# The Barker–Watts reaction-field pair potential: problems with solutions

## Premises and conventions

Point charges $q_i$ at positions $\mathbf r_i$ represent the molecules of a liquid. The interactions of each charge are followed explicitly up to a cutoff radius $r_c$, and the liquid beyond that distance is described as a continuum. All results below rest on three premises.

1. Each charge is the centre of its own sphere of radius $r_c$. The charges inside this sphere lie in vacuum.
2. Everything outside the sphere is replaced by a linear, homogeneous, isotropic dielectric of relative permittivity $\varepsilon_{\rm RF}\ge 1$. It carries no free charge and is in electrostatic equilibrium with the charges inside.
3. The force on a charge is that charge times the electric field at the centre of its sphere, with its own Coulomb field left out. The boundary is held fixed when the field is evaluated.

SI units are used, with $K=1/(4\pi\varepsilon_0)$, and $\varepsilon$ is short for $\varepsilon_{\rm RF}$. The limit $\varepsilon\to\infty$ is called the conducting boundary. Potentials vanish at infinity. The separation vector of a pair is $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and a radial force is positive when it is repulsive. The word "bare" refers to the Coulomb interaction in vacuum.

## Problem 1. One charge in a spherical cavity

A charge $q$ lies at position $\mathbf s$, measured from the centre of the sphere, with $s<r_c$. It polarises the dielectric, and the polarisation produces the reaction potential $\phi_R$ inside the sphere. Find $\phi_R$ at a point $\mathbf r$ that makes the angle $\gamma$ with $\mathbf s$.

**Solution.** Inside the sphere the potential is

$$\phi_{\rm in}(\mathbf r)=\frac{Kq}{|\mathbf r-\mathbf s|}+\phi_R(\mathbf r).$$

The sources of $\phi_R$ are not in the interior, so $\phi_R$ obeys Laplace's equation there and is regular at the centre. The outer potential obeys Laplace's equation and vanishes at infinity. Both are symmetric about the direction of $\mathbf s$ and can be expanded in Legendre polynomials $P_l(\cos\gamma)$. With the Legendre expansion of $1/|\mathbf r-\mathbf s|$ for $r>s$,

$$\phi_{\rm in}=Kq\sum_{l=0}^{\infty}\left(\frac{s^l}{r^{l+1}}+A_l r^l\right)P_l(\cos\gamma),\qquad s<r\le r_c,$$

$$\phi_{\rm out}=Kq\sum_{l=0}^{\infty}\frac{B_l}{r^{l+1}}P_l(\cos\gamma),\qquad r\ge r_c.$$

The boundary carries no free charge. The potential and the normal component of the electric displacement are therefore continuous: $\phi_{\rm in}=\phi_{\rm out}$ and $\partial_r\phi_{\rm in}=\varepsilon\,\partial_r\phi_{\rm out}$ at $r=r_c$. Because the $P_l$ are orthogonal, these conditions hold for each $l$ separately:

$$s^l+A_l r_c^{2l+1}=B_l,$$

$$-(l+1)s^l+l\,A_l r_c^{2l+1}=-\varepsilon\,(l+1)B_l.$$

Inserting the first equation into the second gives

$$\left[(l+1)\varepsilon+l\right]A_l r_c^{2l+1}=-(l+1)(\varepsilon-1)s^l,$$

and the first equation then gives $B_l=(2l+1)s^l/[(l+1)\varepsilon+l]$. The reaction potential is

$$\phi_R(\mathbf r)=-\frac{Kq}{r_c}\sum_{l=0}^{\infty}\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}\left(\frac{sr}{r_c^2}\right)^{l}P_l(\cos\gamma).\tag{1}$$

The fraction that contains $\varepsilon$ lies between 0 and 1, $|P_l|\le 1$, and $sr<r_c^2$. The series thus converges throughout the sphere, by comparison with a geometric series. For $\varepsilon=1$ every term vanishes. Outside the sphere $B_0=1/\varepsilon$, so the potential far away is $Kq/(\varepsilon r)$, in agreement with Gauss's law in the dielectric.

## Problem 2. The force on the central charge

(a) Find the reaction field at the centre of the sphere for any set of charges inside it.

(b) Write the force on the central charge $q_i$ as a sum of pair forces, and show that these obey Newton's third law.

**Solution.** (a) The function $r^lP_l(\cos\gamma)$ is a homogeneous polynomial of degree $l$ in the Cartesian components of $\mathbf r$. For $l=0$ it is constant, and for $l\ge2$ its gradient vanishes at $\mathbf r=0$. The field at the centre therefore comes from the term $l=1$ of Eq. (1). Since $sr\cos\gamma=\mathbf s\cdot\mathbf r$, this term is

$$\phi_R^{(1)}=-2Kk\,q\,\mathbf s\cdot\mathbf r,\qquad k=\frac{\varepsilon-1}{(2\varepsilon+1)\,r_c^3}.\tag{2}$$

Its negative gradient is $2Kk\,q\,\mathbf s$. The dielectric is linear, so the fields of several charges add. For the sphere centred on $q_i$, charge $j$ lies at $\mathbf s=\mathbf r_j-\mathbf r_i$, and

$$\mathbf E_R=2Kk\,\mathbf M_i,\qquad \mathbf M_i=\sum_{j:\;r_{ij}<r_c}q_j\,(\mathbf r_j-\mathbf r_i).\tag{3}$$

Here $\mathbf M_i$ is the dipole moment of the contents of the sphere about its centre. The central charge has $\mathbf s=0$ and contributes nothing to it. The higher terms of Eq. (1) have no field at the centre, so Eq. (3) involves no truncation of the series. It holds for any positions inside the sphere and for any net charge.

(b) By premise 3, the force on $q_i$ is the sum of the bare forces from the other charges in the sphere and of $q_i\mathbf E_R$. With $\mathbf r_j-\mathbf r_i=-\mathbf r_{ij}$,

$$\mathbf F_i=\sum_{j\ne i:\;r_{ij}<r_c}\mathbf F_{ij},\qquad \mathbf F_{ij}=Kq_iq_j\left(\frac{1}{r_{ij}^3}-2k\right)\mathbf r_{ij}.$$

All spheres have the same radius and the same surrounding permittivity. Charge $j$ lies in the sphere of $i$ if and only if $i$ lies in the sphere of $j$, and the same $k$ applies to both. Exchanging the labels reverses $\mathbf r_{ij}$ and leaves the scalar factor unchanged, so $\mathbf F_{ji}=-\mathbf F_{ij}$.

From here on $r$ denotes the distance $r_{ij}$ of a pair. The pair force is central, with the radial component

$$F(r)=Kq_iq_j\left(\frac1{r^2}-2kr\right)\quad\text{for }r<r_c,\tag{4}$$

and $F=0$ for $r>r_c$. For $\varepsilon>1$ the constant $k$ is positive, and the reaction term opposes the bare force for either sign of $q_iq_j$.

## Problem 3. The pair potential

Find the potential $u(r)$ that generates the force of Eq. (4), vanishes beyond the cutoff and is continuous at $r_c$. Identify the part played by its additive constant.

**Solution.** A central force that depends on the distance alone has a potential, with $F=-du/dr$. The condition $u(r_c)=0$ gives, for $r<r_c$,

$$u(r)=\int_r^{r_c}F(r')\,dr'=Kq_iq_j\left[\frac1r-\frac1{r_c}-k\,(r_c^2-r^2)\right].$$

Collecting the constant terms gives the Barker–Watts reaction-field pair potential, shifted to zero at the cutoff:

$$u(r)=\frac{q_iq_j}{4\pi\varepsilon_0}\left[\frac1r+kr^2-c\right]\quad\text{for }r<r_c,\tag{5}$$

with $u=0$ for $r\ge r_c$ and

$$k=\frac{\varepsilon_{\rm RF}-1}{(2\varepsilon_{\rm RF}+1)\,r_c^3},\qquad c=\frac1{r_c}+kr_c^2=\frac{3\varepsilon_{\rm RF}}{(2\varepsilon_{\rm RF}+1)\,r_c}.\tag{6}$$

The energy $U=\sum_{i<j}u(r_{ij})$, with each pair counted once, then gives $-\nabla_iU=\mathbf F_i$ in every configuration in which no pair lies at the cutoff distance.

The constant $c$ does not affect the force inside the cutoff. Without it, the energy of a pair would jump from $Kq_iq_jc$ to zero as the pair leaves the sphere. Thus $c$ is fixed by continuity, and it differs from the constant $l=0$ term of Eq. (1). For $\varepsilon=1$ that term vanishes, whereas $k=0$ and $c=1/r_c$, so that Eq. (5) becomes the shifted Coulomb potential $Kq_iq_j(1/r-1/r_c)$.

## Problem 4. The cutoff and the conducting boundary

(a) Find the ratio of the force just inside the cutoff to the bare force at that distance.

(b) Find $u(r)$ for a conducting boundary, and its difference from $u(r)$ at finite $\varepsilon$.

(c) Check the conducting value of $k$ with an image charge.

**Solution.** (a) The bare force is $F_C=Kq_iq_j/r^2$. Equation (4) gives $F/F_C=1-2kr^3$, and as $r$ approaches $r_c$ from below this ratio tends to

$$\eta=1-2kr_c^3=1-\frac{2(\varepsilon-1)}{2\varepsilon+1}=\frac{3}{2\varepsilon+1}.\tag{7}$$

With the reduced distance $x=r/r_c$, the ratio at any distance inside the cutoff is

$$\frac{F}{F_C}=1-(1-\eta)\,x^3.\tag{8}$$

For $\varepsilon>1$ it falls monotonically from 1 at $x=0$ to $\eta$ at $x=1$, so the force keeps the sign of the bare force. At the cutoff the force drops from $\eta Kq_iq_j/r_c^2$ to zero. This step vanishes for a conducting boundary, where $\eta\to0$.

(b) In terms of $\eta$, the constants of Eq. (6) are

$$k=\frac{1-\eta}{2r_c^3},\qquad c=\frac{3-\eta}{2r_c}.\tag{9}$$

For a conducting boundary they become $1/(2r_c^3)$ and $3/(2r_c)$. The factorisation $2-3x+x^3=(1-x)^2(2+x)$ then gives

$$u_\infty(r)=\frac{Kq_iq_j}{r_c}\left[\frac1x+\frac{x^2}{2}-\frac32\right]=\frac{Kq_iq_j}{r_c}\,\frac{(1-x)^2(2+x)}{2x}.$$

The double zero at $x=1$ shows that both the energy and the force go continuously to zero at the cutoff. At finite $\varepsilon$, the terms of Eq. (9) proportional to $\eta$ add

$$u(r)-u_\infty(r)=\frac{Kq_iq_j}{r_c}\,\frac{\eta}{2}\,(1-x^2).\tag{10}$$

Both $u_\infty$ and this difference have the sign of $q_iq_j$ for $0<x<1$, so $u$ has no zero inside the cutoff. The magnitude of the difference is bounded by $\eta K|q_iq_j|/(2r_c)$.

(c) As $\varepsilon\to\infty$, every $B_l$ of Problem 1 tends to zero, and the boundary is at zero potential. For a charge $q$ at $\mathbf s$, this condition is met by an image charge $-qr_c/s$ at the position $(r_c^2/s^2)\,\mathbf s$. The image lies at the distance $r_c^2/s$ from the centre, where it produces the field

$$\mathbf E_R=K\,\frac{qr_c}{s}\,\frac{s^2}{r_c^4}\,\frac{\mathbf s}{s}=\frac{Kq\,\mathbf s}{r_c^3}.$$

Comparison with $2Kk\,q\,\mathbf s$ gives $k=1/(2r_c^3)$, as in part (b).

## Problem 5. An equivalent neutral charge distribution

Find the charge distribution in vacuum, spherically symmetric about $q_j$, whose electrostatic potential is $\psi(r)=u(r)/q_i$. Use it to interpret $\eta$.

**Solution.** The term $Kq_j/r$ is the potential of the point charge $q_j$. For $0<r<r_c$ one has $\nabla^2(1/r)=0$ and $\nabla^2r^2=6$. Poisson's equation gives the density

$$\rho=-\varepsilon_0\nabla^2\psi=-\frac{3k\,q_j}{2\pi}.$$

This density is uniform. The ball of radius $r_c$ that it fills holds the charge

$$\frac{4\pi}{3}r_c^3\,\rho=-2kr_c^3\,q_j=-(1-\eta)\,q_j.$$

At $r_c$ the radial field drops from $\eta Kq_j/r_c^2$ to zero. By Gauss's law, this step corresponds to a uniform shell of total charge $-\eta q_j$. The point charge, the ball and the shell add up to zero, so their potential vanishes outside. Inside, their potentials add up to

$$\psi(r)=Kq_j\left[\frac1r-(1-\eta)\,\frac{3r_c^2-r^2}{2r_c^3}-\frac{\eta}{r_c}\right].$$

The coefficient of $r^2$ and the constant reproduce $k$ and $-c$ of Eq. (9). Hence $\eta$ is the fraction of $q_j$ that the uniform ball leaves uncompensated. For a conducting boundary the ball compensates the whole charge, and the shell disappears together with the step in the force.

## Problem 6. Neutral groups of charges

(a) A group of charges has the total charge $Q=\sum_iq_i$ and the dipole moment $\mathbf M=\sum_iq_i\mathbf r_i$. All its pair distances are smaller than $r_c$. Evaluate $\sum_{i<j}u(r_{ij})$ for $Q=0$, and compare the result with the reaction-field energy of a point dipole at the centre of the cavity.

(b) Two neutral molecules A and B have the dipole moments $\boldsymbol\mu_A$ and $\boldsymbol\mu_B$, and every distance between a site of A and a site of B is smaller than $r_c$. Find their interaction energy.

**Solution.** (a) Expanding $r_{ij}^2=r_i^2+r_j^2-2\,\mathbf r_i\cdot\mathbf r_j$ and noting that terms with $i=j$ vanish gives

$$\sum_{i<j}q_iq_j\,r_{ij}^2=\frac12\sum_{i,j}q_iq_j\,r_{ij}^2=Q\sum_iq_ir_i^2-M^2.$$

The constant $c$ is multiplied by

$$\sum_{i<j}q_iq_j=\frac12\left(Q^2-\sum_iq_i^2\right).$$

Let $U_C$ be the bare Coulomb energy of the pairs in the sum. For $Q=0$,

$$\sum_{i<j}u(r_{ij})=U_C-KkM^2+\frac{Kc}{2}\sum_iq_i^2.\tag{11}$$

The last term does not depend on the positions and exerts no force.

For the comparison, let a point dipole $\lambda\mathbf M$ at the centre grow from $\lambda=0$ to $\lambda=1$. By Eq. (3), its reaction field is $2Kk\lambda\mathbf M$. Adding the moment $\mathbf M\,d\lambda$ in this field changes the energy by $-2KkM^2\lambda\,d\lambda$, so the total is

$$W=-2KkM^2\int_0^1\lambda\,d\lambda=-KkM^2.\tag{12}$$

This is the Onsager energy of the dipole, and it equals the second term of Eq. (11). The terms $kr^2$ of the pair potential thus add up to the dipolar reaction-field energy of the neutral group.

(b) The sum now runs over $i$ in A and $j$ in B. The terms with $c$, with $r_i^2$ and with $r_j^2$ each contain the total charge of at least one molecule as a factor, and they vanish. The cross term $-2\,\mathbf r_i\cdot\mathbf r_j$ remains and gives

$$U_{AB}=U_C-2Kk\,\boldsymbol\mu_A\cdot\boldsymbol\mu_B,\tag{13}$$

where $U_C$ is the bare Coulomb energy between the molecules. Under the stated condition, the added term is independent of their separation. It exerts no net force on either molecule. On A it exerts the torque $\boldsymbol\mu_A\times2Kk\,\boldsymbol\mu_B$, which for $k>0$ favours parallel dipoles.

## Problem 7. Site–site interactions in SPC water

Take the SPC model of water as a rigid arrangement of three point charges with the following assumed parameters. Each hydrogen site carries $q_H=$ 0.41 $e$, where $e$ is the elementary charge, and the oxygen site carries $q_O=-2q_H$. The O–H distance is $d=$ 0.1 nm, and the H–O–H angle is $\theta=$ 109.47°. The results are those of the electrostatic part of this model. The cutoff is $r_c=$ 0.9 nm, applied to each site–site distance, and $\varepsilon_{\rm RF}=$ 78. Energies and forces are quoted per mole.

(a) Evaluate $k$, $c$ and $\eta$.

(b) Tabulate the energy and the force ratio for two oxygen sites.

(c) Find the step of the force at the cutoff for each kind of site pair, and bound the change in the O–O energy on passing to a conducting boundary.

**Solution.** (a) Equations (6) and (7) give $kr_c^3=$ 0.4904, and

- $k=$ 0.6728 nm$^{-3}$,
- $c=$ 1.656 nm$^{-1}$,
- $\eta=$ 0.0191.

For a conducting boundary at the same radius, the constants would be $k=$ 0.6859 nm$^{-3}$ and $c=$ 1.667 nm$^{-1}$.

(b) With the Avogadro constant $N_A$, the unit of coupling is $N_AKe^2=$ 138.94 kJ nm/mol. For two oxygen sites it is multiplied by $(q_O/e)^2$, which gives $N_AKq_O^2=$ 93.42 kJ nm/mol. Equations (5) and (8) then yield the following values, the last row being the limit from inside.

| $r$ (nm) | Bare energy (kJ/mol) | $u$ (kJ/mol) | $F/F_C$ |
|---|---|---|---|
| 0.3 | 311.4 | 162.3 | 0.964 |
| 0.5 | 186.8 | 47.8 | 0.832 |
| 0.7 | 133.5 | 9.5 | 0.538 |
| 0.9 | 103.8 | 0 | 0.0191 |

(c) The charge products of the O–O, O–H and H–H pairs are $4q_H^2$, $-2q_H^2$ and $q_H^2$. The force just inside the cutoff is $\eta Kq_iq_j/r_c^2$, and it drops to zero outside.

| Pair | Bare force at $r_c$ (kJ/(mol nm)) | Force just inside $r_c$ (kJ/(mol nm)) |
|---|---|---|
| O–O | 115 | 2.20 |
| O–H | −57.7 | −1.10 |
| H–H | 28.8 | 0.551 |

For each pair the remaining force is 1.91 % of the bare force. By Eq. (10), passing to a conducting boundary lowers the O–O energy inside the cutoff by less than $\eta N_AKq_O^2/(2r_c)=$ 0.992 kJ/mol, and it removes all three steps.

## Problem 8. Two SPC molecules and the cutoff

Keep the parameters of Problem 7. Molecule A has its oxygen site at the origin and its dipole along $+z$. Molecule B is a copy of A translated by $R$ along $z$, with $R>d$.

(a) Find the dipole moment of one molecule, its reaction field and its Onsager energy.

(b) Find the interaction energy of the pair at $R=$ 0.5 nm, and check Eq. (13).

(c) Find the separations at which site pairs cross the cutoff. At $R=$ 0.88 nm, compare the reaction-field energy with plain truncation, in which the bare energy is kept for site pairs inside $r_c$ and the others are dropped.

(d) Find the steps in energy and force at the first crossing for both prescriptions.

**Solution.** (a) Put $a=d\sin(\theta/2)=$ 0.0816 nm and $b=d\cos(\theta/2)=$ 0.0577 nm. The hydrogen sites of A are then at $(\pm a,0,b)$, and the dipole moment is

$\mu=2q_Hb=$ 0.0473 $e$ nm, or 2.27 D.

With the whole molecule inside the sphere, Eq. (3) gives its reaction field at the centre as $2Kk\mu=$ 0.0917 V/nm. Equation (12) gives $W=$ −0.210 kJ/mol.

(b) The nine site pairs fall into four classes.

| Site pairs | Distance | Sum of charge products |
|---|---|---|
| O–O and two H–H on the same side | $R$ | $6q_H^2$ |
| Two H–H on opposite sides | $r_{\rm HH}=\sqrt{R^2+4a^2}$ | $2q_H^2$ |
| O of A with each H of B | $r_+=\sqrt{a^2+(R+b)^2}$ | $-4q_H^2$ |
| Each H of A with O of B | $r_-=\sqrt{a^2+(R-b)^2}$ | $-4q_H^2$ |

Define $g(r)=1/r+kr^2-c$ for $r<r_c$ and $g=0$ otherwise. The interaction energy is

$$U_{AB}=Kq_H^2\left[6g(R)+2g(r_{\rm HH})-4g(r_+)-4g(r_-)\right].\tag{14}$$

At $R=$ 0.5 nm the largest distance is $r_+=$ 0.564 nm, so all nine pairs lie inside the cutoff. Equation (14) gives $U_{AB}=$ -4.808 kJ/mol. The same sum with $1/r$ in place of $g$ gives $U_C=$ -4.389 kJ/mol.

The weights in Eq. (14) add up to zero, so $c$ cancels. The quadratic terms contain

$$6R^2+2(R^2+4a^2)-8(a^2+R^2+b^2)=-8b^2.$$

They contribute $-8Kkq_H^2b^2=-2Kk\mu^2$, as Eq. (13) requires for parallel dipoles. This amounts to -0.419 kJ/mol, which is the difference between the two sums.

(c) Since $R>d>b$, all four distances grow with $R$. Setting each equal to $r_c$ gives the crossings in the following order:

- $r_+$ at $R_1=\sqrt{r_c^2-a^2}-b=$ 0.839 nm,
- $r_{\rm HH}$ at $R_2=\sqrt{r_c^2-4a^2}=$ 0.885 nm,
- $R$ itself at $R_3=r_c=$ 0.9 nm,
- $r_-$ at $R_4=\sqrt{r_c^2-a^2}+b=$ 0.954 nm.

Equation (13) applies below $R_1$, and $U_{AB}=0$ beyond $R_4$. The separation 0.88 nm lies between $R_1$ and $R_2$. The two pairs at $r_+=$ 0.941 nm are outside the cutoff, and the other seven are inside.

The bare energy of all nine pairs is $U_C=$ -0.877 kJ/mol. Plain truncation removes two attractive terms and gives

$U_{\rm cut}=U_C+4Kq_H^2/r_+=$ 98.4 kJ/mol.

The retained charge products add up to $4q_H^2$ instead of zero, and the energy has the opposite sign to $U_C$. For the reaction-field potential, removing the same two terms from the sum that led to Eq. (13) gives

$$U_{AB}=U_C-2Kk\mu^2+4Kq_H^2\left(\frac1{r_+}+kr_+^2-c\right).$$

The bracket vanishes at $r_+=r_c$ by the definition of $c$. At the present separation the last term is 0.225 kJ/mol, and $U_{AB}=$ -1.071 kJ/mol has the same sign as $U_C$.

The plot below shows $U_{AB}$ of Eq. (14) against $R$ for $r_c=$ 0.9 nm and $\varepsilon_{\rm RF}=$ 78, together with the bare energy $U_C$ and the result of Eq. (13). Up to $R_1$ all nine site pairs lie inside the cutoff, and $U_{AB}$ follows Eq. (13), a constant 0.419 kJ/mol below $U_C$. Between $R_1$ and $R_4$ the pairs leave the sphere, and $U_{AB}$ rises to zero without a jump, while the bare energy remains negative.

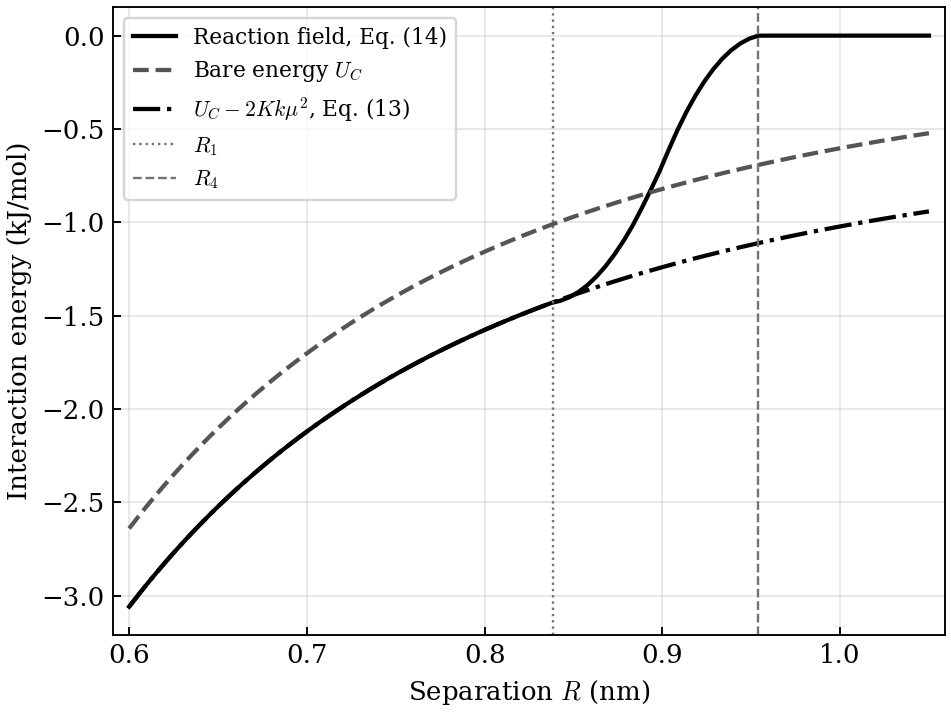

(d) As $R$ increases through $R_1$, the plainly truncated energy jumps upward by $4Kq_H^2/r_c=$ 103.8 kJ/mol. The reaction-field energy is continuous, because $g(r_c)=0$.

The force on B along $z$ is $-dU_{AB}/dR$, and $dr_+/dR=(R+b)/r_+$. Just inside the cutoff $dg/dr=-\eta/r_c^2$, so the two departing pairs contribute the attractive force $-4\eta Kq_H^2(R_1+b)/r_c^3$. When they leave, the force on B changes by

$$\Delta F=\eta\,\frac{4Kq_H^2\,(R_1+b)}{r_c^3}.$$

For plain truncation, the forces on the two sides of the crossing differ by the same expression with $\eta$ replaced by 1, which is 115 kJ/(mol nm). With $\varepsilon_{\rm RF}=$ 78 the step is $\Delta F=$ 2.19 kJ/(mol nm), smaller by the factor $3/(2\varepsilon_{\rm RF}+1)$, and for a conducting boundary it vanishes.